# Saddle-point limits of a multiphonon rate

**Three groups.** Model Er³⁺ in a silica film as two levels with gap $E$ and constant matrix element $V$, coupled linearly, with Huang–Rhys factor $S$, to a thermal harmonic mode of energy $\varepsilon$. The dimensionless groups of the phonon statistics are $x=E/\varepsilon$ (a positive integer), $S$ and $\theta=\varepsilon/k_BT$. The net number $N$ of emitted phonons is a difference of independent Poisson counts with means $a=S(n+1)$ and $b=Sn$, where $n=1/(e^\theta-1)$. Its cumulant generating function and probabilities are

$$K(t)=a(e^t-1)+b(e^{-t}-1),\qquad p(x)=e^{-a-b+x\theta/2}I_x(z),$$

with $z=2\sqrt{ab}=S/\sinh(\theta/2)$ and $I_x$ the modified Bessel function. Spreading each line over $\varepsilon$, the golden rule gives the rate $W=2\pi|V|^2p/(\hbar\varepsilon)$.

**What must be large.** In $p=\int e^{K(t)-tx}\,dt/2\pi i$, with $|\operatorname{Im}t|\le\pi$, the saddle $K'(s)=x$ has

$$e^s=\frac{x+R}{2a},\qquad K''=K''''=R=\sqrt{x^2+z^2},\qquad K'''=x.$$

Gaussian integration gives Daniels' $p_0$; averaging the quartic and squared cubic terms gives its correction:

$$p\simeq p_0(1+c),\qquad p_0=\frac{e^{K(s)-sx}}{\sqrt{2\pi R}},\qquad c=\frac1{8R}-\frac{5x^2}{24R^3}.$$

The premise is $R\gg1$. Since $|c|\le1/(8R)$, this correction is uniformly small from the mean $x=S$ outwards if $\sigma^2=a+b\gg1$. At weak coupling a large gap suffices.

**The tail remembers the lattice.** Summing probabilities to $Q=P(N\ge x)$ inserts $1/(1-e^{-t})$, with $\operatorname{Re}t>0$. Substitute $K(t)-tx=v^2/2-wv$. The pole at $v=0$ and the remainder, evaluated at $v=w$, give the Lugannani–Rice formula

$$Q\simeq Q_0=1-\Phi(w)+\phi(w)\left(\frac1u-\frac1w\right),$$

$$w=\operatorname{sgn}(s)\sqrt{2[sx-K(s)]},\qquad u=(1-e^{-s})\sqrt R,$$

with $\phi$ and $\Phi$ the standard normal density and distribution function. A continuous variable has $1/t$ instead, hence $u=s\sqrt{K''}$.

At the mean, expansion in $s$ cancels the poles:

$$Q_0\to\frac12+\frac{1}{\sqrt{2\pi}\,\sigma}\left(\frac12-\frac{S}{6\sigma^2}\right).$$

Well beyond the crossover $w\sim1$, $1-\Phi\simeq\phi\,(w^{-1}-w^{-3})$ gives $Q_0/p_0\simeq(1-u/w^3)/(1-e^{-s})$. The continuous $u$ would give the leading ratio $1/s$, making the tail smaller than its first term for $s>1$.

**Large gap, weak coupling or cold: $z\ll x$.** Expanding in $z$,

$$\ln p_0\simeq-x\left(\ln\frac xa-1\right)-a-b-\tfrac12\ln2\pi x+\frac{z^2(x-1)}{4x^2}.$$

For $x\gg a$ this is the energy-gap law $W\propto e^{-\alpha E}$, with a logarithmically drifting slope. For any $z$, the local slope is $\alpha=-\partial_E\ln p_0=(s+x/2R^2)/\varepsilon$. To first order in $n$, warming changes $\ln p_0$ by $n[x-2S+S^2(x-1)/x^2]$. For $S\ll x$ the low-temperature plateau therefore ends at $xn\sim1$, or $k_BT_1=\varepsilon/\ln(1+x)$.

**Small gap, strong coupling or hot: $z\gg x$.** Now

$$K-sx\simeq\frac{x\theta}2-S\tanh\frac\theta4-\frac{x^2}{2z}+\frac{x^4}{24z^3}.$$

If also $\theta\ll1$, this becomes

$$K-sx\simeq-\frac{\theta(x-S)^2}{4S}+\frac{\theta^3(x^2-S^2)^2}{192S^3},$$

an Arrhenius law with barrier $(E-S\varepsilon)^2/4S\varepsilon$ and its first quantum correction. The regimes meet at $z=x$, or $k_BT_2=\varepsilon/[2\operatorname{arsinh}(S/x)]$.

**The model's numbers.** Assume $\varepsilon$ = 130 meV, $S$ = 0.1 and $V$ = 1 meV, at 300 K. Then $a$ = 0.101 and $z$ = 0.0163, so every row lies in the gap-law regime. Rates use $p_0$; errors refer to the Bessel form and its sum.

| $x$ | $E$ (eV) | $W$ (s⁻¹) | $\alpha$ (eV⁻¹) | error of $p_0$ (%) | error of $Q_0$ (%) |
|---|---|---|---|---|---|
| 3 | 0.390 | 1.16 × 10⁷ | 27.4 | 2.8 | 1.1 |
| 6 | 0.780 | 97.2 | 32.1 | 1.4 | 0.65 |
| 9 | 1.17 | 1.96 × 10⁻⁴ | 35.0 | 0.93 | 0.47 |

For $x=6$, $T_1$ = 775 K and $T_2$ = 4.5 × 10⁴ K: the plateau ends far below the Arrhenius regime. With an assumed $S$ = 20 instead, $Q_0$ is within one percent at the mean, at $x=21$ and at $x=60$, while $Q$ falls from 0.530 to 5.05 × 10⁻¹³.

The rate $W$ is plotted against temperature for $x=6$, with $S$ = 0.1, $\varepsilon$ = 130 meV and $V$ = 1 meV, far beyond any temperature the film could survive so that both crossovers appear. It leaves its plateau around $T_1$ and then climbs by many orders of magnitude, with $p_0$ following the Bessel form throughout. The gap law, drawn without its $z^2$ term, holds well past $T_1$ and falls below the full result as $T$ approaches $T_2$.

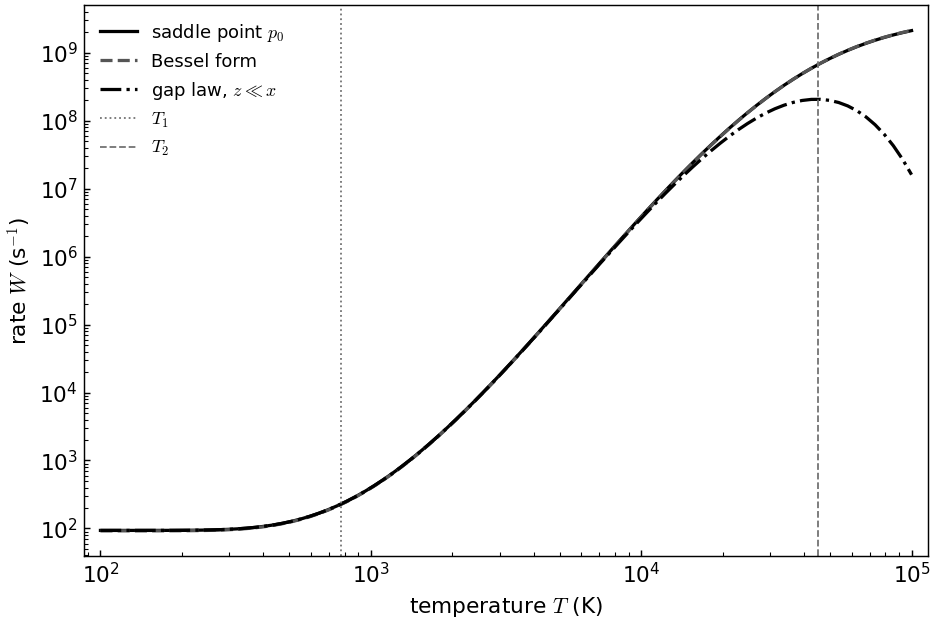

